# Yield loss from a spread of ion energies

## Premises and conventions

Ions strike a surface at normal incidence. An ion of impact energy $E$ removes on average

$$Y(E)=A\left(\sqrt{E}-\sqrt{E_{\rm th}}\right),\qquad E\ge E_{\rm th},$$

formula units of the film. The threshold energy $E_{\rm th}>0$ and the factor $A>0$ do not depend on $E$. The impact energies follow a probability distribution, and angle brackets denote the average over the incident ions. Three conventions are used throughout:

- The mean energy is $E_m=\langle E\rangle$, and the variance is $\sigma^2=\langle(E-E_m)^2\rangle$.
- The full width $W$ is the difference between the highest and the lowest impact energy.
- All ions lie at or above threshold.

The yield averaged over the ions is $\bar Y=\langle Y(E)\rangle$. The yield loss is defined as

$$\Delta Y=Y(E_m)-\bar Y .$$

It compares the given beam with a beam of equal flux in which every ion carries the energy $E_m$. A positive $\Delta Y$ means that the spread lowers the yield. Inserting the yield law gives

$$\Delta Y=A\left(\sqrt{E_m}-\langle\sqrt E\rangle\right).$$

The threshold term is the same constant in $Y(E_m)$ and in $\bar Y$, so it cancels. The absolute loss therefore depends on the energy distribution and on $A$, but not on $E_{\rm th}$.

## The loss is never negative

Expand the square of $\sqrt E-\sqrt{E_m}$ and average each term:

$$\left\langle\left(\sqrt E-\sqrt{E_m}\right)^2\right\rangle
=\langle E\rangle-2\sqrt{E_m}\,\langle\sqrt E\rangle+E_m
=2\sqrt{E_m}\left(\sqrt{E_m}-\langle\sqrt E\rangle\right).$$

The second equality uses $\langle E\rangle=E_m$. Division by $2\sqrt{E_m}$ and multiplication by $A$ give

$$\Delta Y=\frac{A}{2\sqrt{E_m}}\left\langle\left(\sqrt E-\sqrt{E_m}\right)^2\right\rangle\ge 0 .$$

Hence $\bar Y\le Y(E_m)$ for every distribution that meets the premises. Equality requires the averaged square to vanish, which means that $E=E_m$ with probability one.

The condition on the threshold is needed. Suppose the yield law is extended by $Y=0$ below $E_{\rm th}$, and let half of the ions have energy $E_{\rm th}+\delta$ and half $E_{\rm th}-\delta$, with $0<\delta<E_{\rm th}$. Then $E_m=E_{\rm th}$ and $Y(E_m)=0$, while the mean yield is $A(\sqrt{E_{\rm th}+\delta}-\sqrt{E_{\rm th}})/2>0$. Here the spread raises the yield.

## The loss in terms of the variance

The difference of two roots can be written as

$$\sqrt E-\sqrt{E_m}=\frac{E-E_m}{\sqrt E+\sqrt{E_m}} .$$

Substitution into the expression for the loss gives

$$\Delta Y=\frac{A}{2\sqrt{E_m}}\left\langle\frac{(E-E_m)^2}{\left(\sqrt E+\sqrt{E_m}\right)^2}\right\rangle .$$

Let $E_-$ and $E_+$ be the lowest and highest impact energies. The denominator increases with $E$, so replacing $E$ in it by $E_+$ gives a lower bound, and replacing it by $E_-$ gives an upper bound:

$$\frac{A\sigma^2}{2\sqrt{E_m}\left(\sqrt{E_+}+\sqrt{E_m}\right)^2}
\le\Delta Y\le
\frac{A\sigma^2}{2\sqrt{E_m}\left(\sqrt{E_-}+\sqrt{E_m}\right)^2}.$$

As $W/E_m\to0$, both $E_+/E_m$ and $E_-/E_m$ tend to one, because $E_m$ lies between them. Both denominators then approach $8E_m^{3/2}$. Therefore

$$\Delta Y\simeq\frac{A\sigma^2}{8E_m^{3/2}}\qquad (W/E_m\to0),$$

where $\simeq$ means that the ratio of the two sides tends to one. The variance, rather than the full width alone, sets the leading loss.

## The arcsine distribution

Let the ion flux reaching the surface be constant in time, and let the impact energy vary sinusoidally with the radio-frequency phase $\varphi=2\pi ft$:

$$E(\varphi)=E_m+\frac W2\cos\varphi .$$

Constant flux makes the arrival phase uniform on an interval of length $2\pi$. Each energy strictly between the limits occurs at two phases per period. At both of them

$$\left|\frac{dE}{d\varphi}\right|=\frac W2|\sin\varphi|
=\sqrt{\left(\frac W2\right)^2-(E-E_m)^2}.$$

Each phase contributes $1/(2\pi)$ divided by this derivative to the probability density. Their sum is the arcsine density

$$p(E)=\frac{1}{\pi\sqrt{(W/2)^2-(E-E_m)^2}},\qquad |E-E_m|<\frac W2 .$$

Its variance follows from the phase average:

$$\sigma^2=\frac{W^2}{4}\,\frac1{2\pi}\int_0^{2\pi}\cos^2\varphi\,d\varphi=\frac{W^2}{8}.$$

Combining this with the leading loss gives the small-width law

$$\boxed{\Delta Y\simeq\frac{A W^2}{64E_m^{3/2}}}$$

The same step gives the losses for two other distributions of equal full width. A uniform density has $\sigma^2=W^2/12$ and a leading loss $AW^2/(96E_m^{3/2})$. Two equally populated energies $E_m\pm W/2$ have $\sigma^2=W^2/4$ and a leading loss $AW^2/(32E_m^{3/2})$. The arcsine result lies between them.

## Closed form at finite width

Define the relative half-width

$$u=\frac{W}{2E_m}.$$

The lowest energy is $E_m(1-u)$. The threshold condition is therefore $u\le1-E_{\rm th}/E_m$, which implies $u<1$. The loss becomes

$$\Delta Y=A\sqrt{E_m}\,D(u),\qquad
D(u)=1-\frac1\pi\int_0^\pi\sqrt{1+u\cos\varphi}\,d\varphi .$$

Half a period suffices because the cosine takes the same values on the other half. Now put $\varphi=2\theta$ and use $\cos2\theta=1-2\sin^2\theta$:

$$1+u\cos2\theta=(1+u)\left(1-m\sin^2\theta\right),\qquad m=\frac{2u}{1+u}.$$

With the complete elliptic integral of the second kind, written with the parameter $m$,

$$\mathcal E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\,d\theta,$$

the result is

$$D(u)=1-\frac2\pi\sqrt{1+u}\;\mathcal E\!\left(\frac{2u}{1+u}\right).$$

This holds for every width allowed by the threshold condition.

## Series and error of the small-width law

The binomial series is $\sqrt{1+y}=1+\sum_{n\ge1}c_ny^n$, with

$$c_n=\frac{(-1)^{n-1}}{4^n(2n-1)}\binom{2n}{n}.$$

It converges uniformly on $-1\le y\le1$. To see this, set $y=-x$ with $0\le x<1$. Then $\sqrt{1-x}=1-\sum_{n\ge1}|c_n|x^n\ge0$, so every partial sum of $|c_n|x^n$ is at most one. Letting $x\to1$ in each partial sum shows that $\sum_{n\ge1}|c_n|\le1$. The Weierstrass test then gives uniform convergence, and continuity identifies the sum with the root at both ends.

The series with $y=u\cos\varphi$ may therefore be averaged term by term for $0\le u\le1$. Writing the cosine as half the sum of $e^{i\varphi}$ and $e^{-i\varphi}$ shows that odd powers have no constant term. In an even power $2k$, the constant term selects equally many factors of each kind:

$$\frac1{2\pi}\int_0^{2\pi}\cos^{2k}\varphi\,d\varphi=\frac1{4^k}\binom{2k}{k}.$$

Since $c_{2k}$ is negative, the loss has positive coefficients:

$$D(u)=\sum_{k=1}^{\infty}d_ku^{2k},\qquad
d_k=\frac{1}{64^k(4k-1)}\binom{4k}{2k}\binom{2k}{k}.$$

The first coefficient is $d_1=1/16$. Because $u^2=W^2/(4E_m^2)$, the first term again gives $\Delta Y\simeq AW^2/(64E_m^{3/2})$.

All later terms are positive for $u>0$, so the small-width law underestimates the loss. An upper bound follows from the value at $u=1$, used here as a property of the function $D$. There $\sqrt{1+\cos\varphi}=\sqrt2\cos(\varphi/2)$ for $0\le\varphi\le\pi$, and integration gives

$$D(1)=1-\frac{2\sqrt2}{\pi}.$$

For $k\ge2$ and $0\le u\le1$, one has $u^{2k}\le u^4$. Summing the terms after the first yields

$$0\le D(u)-\frac{u^2}{16}\le C u^4,\qquad
C=\sum_{k\ge2}d_k=D(1)-\frac1{16}=\frac{15}{16}-\frac{2\sqrt2}{\pi}.$$

The constant is $C=$ 0.0372. Relative to the small-width estimate, the error is at most $16Cu^2$.

The closed form $D(u)$ is compared with the small-width law $u^2/16$ and the upper bound $u^2/16+Cu^4$ over $0\le u\le1$; no other parameter enters. The three curves merge at small $u$ and separate as the spread grows, with $D(u)$ between the other two. At $u=1$ the closed form meets the upper bound at 0.0997, whereas the small-width law gives only 0.0625.

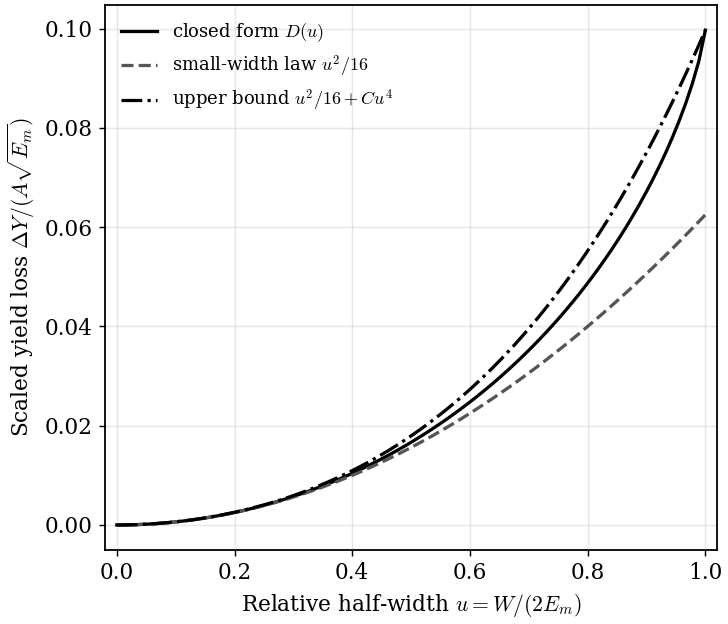

## Relative loss and equivalent energy

For $E_m>E_{\rm th}$, division by the yield at the mean energy gives

$$\frac{\Delta Y}{Y(E_m)}=\frac{D(u)}{1-\sqrt{E_{\rm th}/E_m}}
\simeq\frac{W^2}{64E_m^{3/2}\left(\sqrt{E_m}-\sqrt{E_{\rm th}}\right)} .$$

The last form applies as $W/E_m\to0$ at fixed $E_{\rm th}/E_m<1$. The threshold enters here through the denominator. At fixed $E_m$ and $W$, a higher threshold leaves the absolute loss unchanged but increases the relative loss.

The spread can also be expressed as an energy shift. Let $E_{\rm eq}$ be the single energy that gives the same mean yield, so that $Y(E_{\rm eq})=\bar Y$. The yield law then requires $\sqrt{E_{\rm eq}}=\langle\sqrt E\rangle=\sqrt{E_m}\,[1-D(u)]$. Squaring gives

$$E_m-E_{\rm eq}=E_m\left[2D(u)-D(u)^2\right]\simeq\frac{W^2}{32E_m}.$$

The approximation keeps the term of order $u^2$; the square of $D$ begins at order $u^4$.

## Illustration: argon ions on a silicon nitride film

Consider a model silicon nitride film struck by Ar$^+$ ions that have crossed a sheath driven at 60 MHz. One period lasts 16.7 ns. The ion flux at the film is taken as constant over the period, and the impact energy as sinusoidal in the phase. The mean energy is set to 100 eV. The remaining parameters are assumed: a full width of 20 eV, a threshold of 30 eV, and $A=$ 0.06 eV$^{-1/2}$, with the yield counted in formula units per ion.

The lowest impact energy is 90 eV, which lies above the threshold. The relative half-width is $u=$ 0.100. The formulas above then give:

| Quantity | Value |
|---|---|
| Yield at the mean energy, $Y(E_m)$ | 0.27137 |
| Mean yield, $\bar Y$, from the elliptic integral | 0.27099 |
| Loss $\Delta Y$ from the elliptic integral | 3.759 × 10⁻⁴ |
| Loss from $AW^2/(64E_m^{3/2})$ | 3.750 × 10⁻⁴ |
| Upper bound on the loss, $A\sqrt{E_m}(u^2/16+Cu^4)$ | 3.772 × 10⁻⁴ |
| Relative loss, $\Delta Y/Y(E_m)$ | 0.139 percent |
| Equivalent energy shift, $E_m-E_{\rm eq}$ | 0.125 eV |

The loss from the elliptic integral lies between the small-width estimate and its upper bound. For this model film, the spread lowers the removal rate at fixed ion flux by 0.139 percent, the same reduction as lowering the energy of a monoenergetic beam from $E_m$ by 0.125 eV.